Equilibrium a-domain fraction in a thick epitaxial a/c film

1. Premises and conventions

A tetragonal ferroelectric film of thickness h fills 0 < z < h. Its lattice parameters are a and c, with c > a. The film is bonded at z = 0 to a rigid substrate with a square surface net of effective parameter a_s, and its top face z = h is free of traction. In c domains the long axis lies along z. In a domains it lies along x, and the second in-plane variant, with the long axis along y, is absent. The fraction of the film volume in a domains is φ.

Strains are small and are measured from a cube of edge a. Define

m = (a_s − a)/a,  t = (c − a)/a.  (1)

A positive m means that the substrate net is wider than a. The stress-free strains of the two domains are

ε⁰(c) = diag(0, 0, t),  ε⁰(a) = diag(t, 0, 0).  (2)

Both domains have the same isotropic elasticity, with Young's modulus E > 0 and Poisson ratio ν, where −1 < ν < 1/2. The elastic strain is e = ε − ε⁰, and the elastic energy density is

W(e) = μ Σ e_ij² + (λ/2)(e_xx + e_yy + e_zz)²,
μ = E/[2(1 + ν)],  λ = Eν/[(1 + ν)(1 − 2ν)].  (3)

In the stated range of ν, W is positive for every nonzero e. The polarisation has fixed magnitude, and its bound charge is fully screened. The energy that depends on the domain pattern is then the elastic energy plus a wall energy γ ≥ 0 per unit area. "Thick" means the limit h → ∞ at fixed m, t, E, ν and γ.

2. A lower bound for every domain pattern

Let the pattern and the strain be periodic in x and y. Bonding to the substrate requires u = (mx, my, 0) at z = 0, so u − (mx, my, 0) is laterally periodic at every height. The lateral average of the derivative of a periodic function along x or y is zero. With ⟨ ⟩ denoting the average over the film volume, this gives

⟨ε_xx⟩ = ⟨ε_yy⟩ = m,  ⟨ε_xy⟩ = 0.  (4)

Subtracting the average of (2) gives the mean in-plane elastic strains

e₁ = ⟨e_xx⟩ = m − φt,  e₂ = ⟨e_yy⟩ = m,  ⟨e_xy⟩ = 0.  (5)

Now split e into its mean and a fluctuation. Because W is quadratic with the same coefficients everywhere, the cross term averages to zero:

⟨W(e)⟩ = W(⟨e⟩) + ⟨W(e − ⟨e⟩)⟩ ≥ W(⟨e⟩).  (6)

The remaining components of ⟨e⟩ are not fixed by the substrate, so W(⟨e⟩) is bounded below by its minimum over them. The shears ⟨e_xz⟩ and ⟨e_yz⟩ enter as a sum of squares with positive coefficient, and the minimum sets them to zero. For e₃ = ⟨e_zz⟩,

∂W/∂e₃ = (λ + 2μ)e₃ + λ(e₁ + e₂) = 0,
e₃ = −[ν/(1 − ν)](e₁ + e₂).  (7)

This is the condition of zero mean normal stress along z. Inserting (7) into (3) gives the plane-stress energy

W = E/[2(1 − ν²)] · (e₁² + e₂² + 2νe₁e₂).  (8)

With (5), every pattern of a-domain fraction φ therefore has a mean elastic energy density of at least

g(φ) = E/[2(1 − ν²)] · [(m − φt)² + m² + 2νm(m − φt)].  (9)

3. A compatible laminate that reaches the bound

The difference between the stress-free strains is

Δ = ε⁰(a) − ε⁰(c) = diag(t, 0, −t).  (10)

Take the wall normal n = (1, 0, 1)/√2 and the vector b = √2 t(1, 0, −1). The displacement gradient b_i n_j has the symmetric part

(b_i n_j + b_j n_i)/2 = Δ_ij.  (11)

The two stress-free domains thus fit together on planes normal to n, apart from a relative rotation contained in b_i n_j.

Stack the domains along n with period D. Let f be a continuous periodic function of s = n·r, with f(0) = 0, slope 1 − φ in a domains and slope −φ in c domains. The change of f over one period is φD(1 − φ) − (1 − φ)Dφ = 0, so f is indeed periodic. Consider the displacement

u = (mx, my, qz) + b f(s),
q = (1 − φ)t − [ν/(1 − ν)](2m − φt).  (12)

Its strain is diag(m, m, q) + (1 − φ)Δ in a domains and diag(m, m, q) − φΔ in c domains. Subtracting the respective stress-free strain gives the same elastic strain in both:

e = diag(m − φt, m, q − (1 − φ)t).  (13)

The choice of q satisfies (7), so the energy density of (13) is g(φ).

The term b f(s) violates the bonding condition at z = 0. Multiply it by ψ(z), where ψ = z/D for z < D and ψ = 1 above. The displacement now matches the substrate. Since the slope of f has magnitude at most 1, |f| ≤ D. In the layer z < D the gradient of ψ b f is therefore at most 2|b| in magnitude, and the energy density there is below some constant K independent of D, h and φ. This layer occupies the fraction D/h of the film. There are two walls per period, which gives a wall area 2/D per unit volume. The mean total energy density w of this trial state obeys

w ≤ g(φ) + KD/h + 2γ/D.  (14)

Choose D = √(hl) with a fixed length l < h. The last two terms become C/√h, where C = K√l + 2γ/√l, and they vanish as h → ∞. The lower bound g(φ) is thus attained in the thick-film limit.

4. Minimisation over the domain fraction

Completing the square in (9) gives

g(φ) = E/[2(1 − ν²)] · [(1 + ν)m − φt]² + Em²/2.  (15)

The second term does not depend on φ. The first is a parabola in φ with positive curvature, and its vertex is at (1 + ν)m/t. Restricting φ to the interval from 0 to 1 gives

φ* = 0 for m ≤ 0,
φ* = (1 + ν)m/t for 0 < m < t/(1 + ν),
φ* = 1 for m ≥ t/(1 + ν).  (16)

In the outer cases g is monotonic on the interval, so its minimum lies at the stated end.

It remains to show that the fraction itself converges to φ*. Let φ_h be the fraction of a pattern whose total energy is no higher than that of the trial state at φ*. For a parabola restricted to an interval, the rise above the constrained minimum is at least the curvature term, so

E t²/[2(1 − ν²)] · (φ_h − φ*)² ≤ g(φ_h) − g(φ*) ≤ C/√h.  (17)

Hence φ_h → φ* as h → ∞. For φ* = 0 or 1 the trial state is a single domain and the right-hand side can be replaced by zero.

In the mixed state, (5) and (16) give e₁ = −νm and e₂ = m. The mean in-plane stresses are

σ_xx = E(e₁ + νe₂)/(1 − ν²) = 0,
σ_yy = E(e₂ + νe₁)/(1 − ν²) = Em.  (18)

The domain fraction adjusts until the stress along x vanishes. The a domains of this single variant leave the misfit along y in place, and the Poisson contraction which that misfit causes along x is the origin of the factor 1 + ν. Relative to a film of c domains alone, for which (9) gives g(0) = Em²/(1 − ν), the elastic energy is reduced to the fraction

g(φ*)/g(0) = (1 − ν)/2.  (19)

5. Numerical illustration

Consider a model film representing Pb(Zr0.2Ti0.8)O3 on SrTiO3. Its assumed parameters are a = 3.95 Å, c = 4.13 Å and ν = 0.3. The substrate has the lattice constant a_sub = 3.905 Å at room temperature (compiled value, Yubo Zhang 2017).

Partial relaxation is modelled by an effective parameter between a_sub and the edge a_p of a cube with the volume of the tetragonal cell:

a_p = (a²c)^(1/3) = 4.009 Å,
a_s = a_sub + r(a_p − a_sub),  (20)

with an assumed relaxed fraction r = 0.8. This gives a_s = 3.988 Å, and from (1)

m = 0.00969,  t = 0.0456.

The misfit lies in the middle range of (16), whose upper end is t/(1 + ν) = 0.0351. The equilibrium a-domain fraction of the model film is therefore

φ* = (1 + ν)m/t = 0.277.

By (19), its elastic energy is 0.35 times that of the film with c domains alone at the same a_s. In this model a domains appear once a_s exceeds a, which by (20) requires r > (a − a_sub)/(a_p − a_sub) = 0.432. Without relaxation, a_s = a_sub is smaller than a, so m is negative and φ* = 0.

The misfit m is varied at fixed t = 0.0456, and the equilibrium fraction φ* from (16) is plotted for ν = 0.3 and, for comparison, for ν = 0. In both cases φ* leaves zero at m = 0 and rises linearly, but it reaches 1 at m = 0.0351 for ν = 0.3 and only at m = t for ν = 0. The vertical line marks the misfit of the model film, which lies in the mixed range.

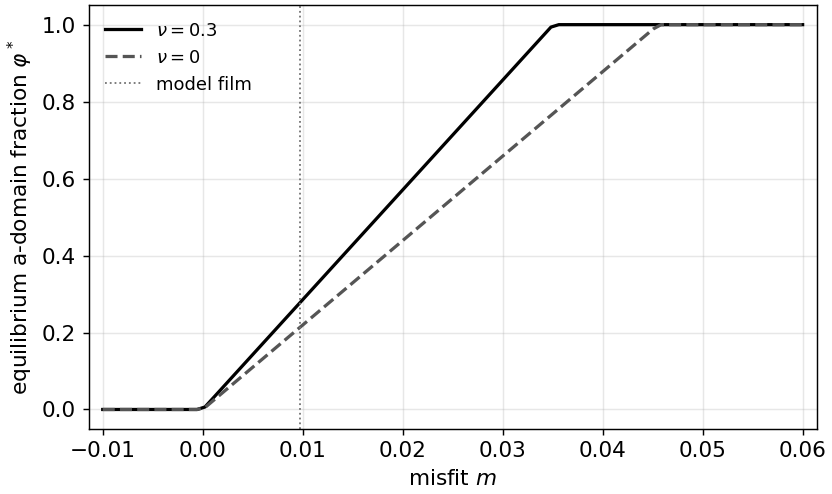

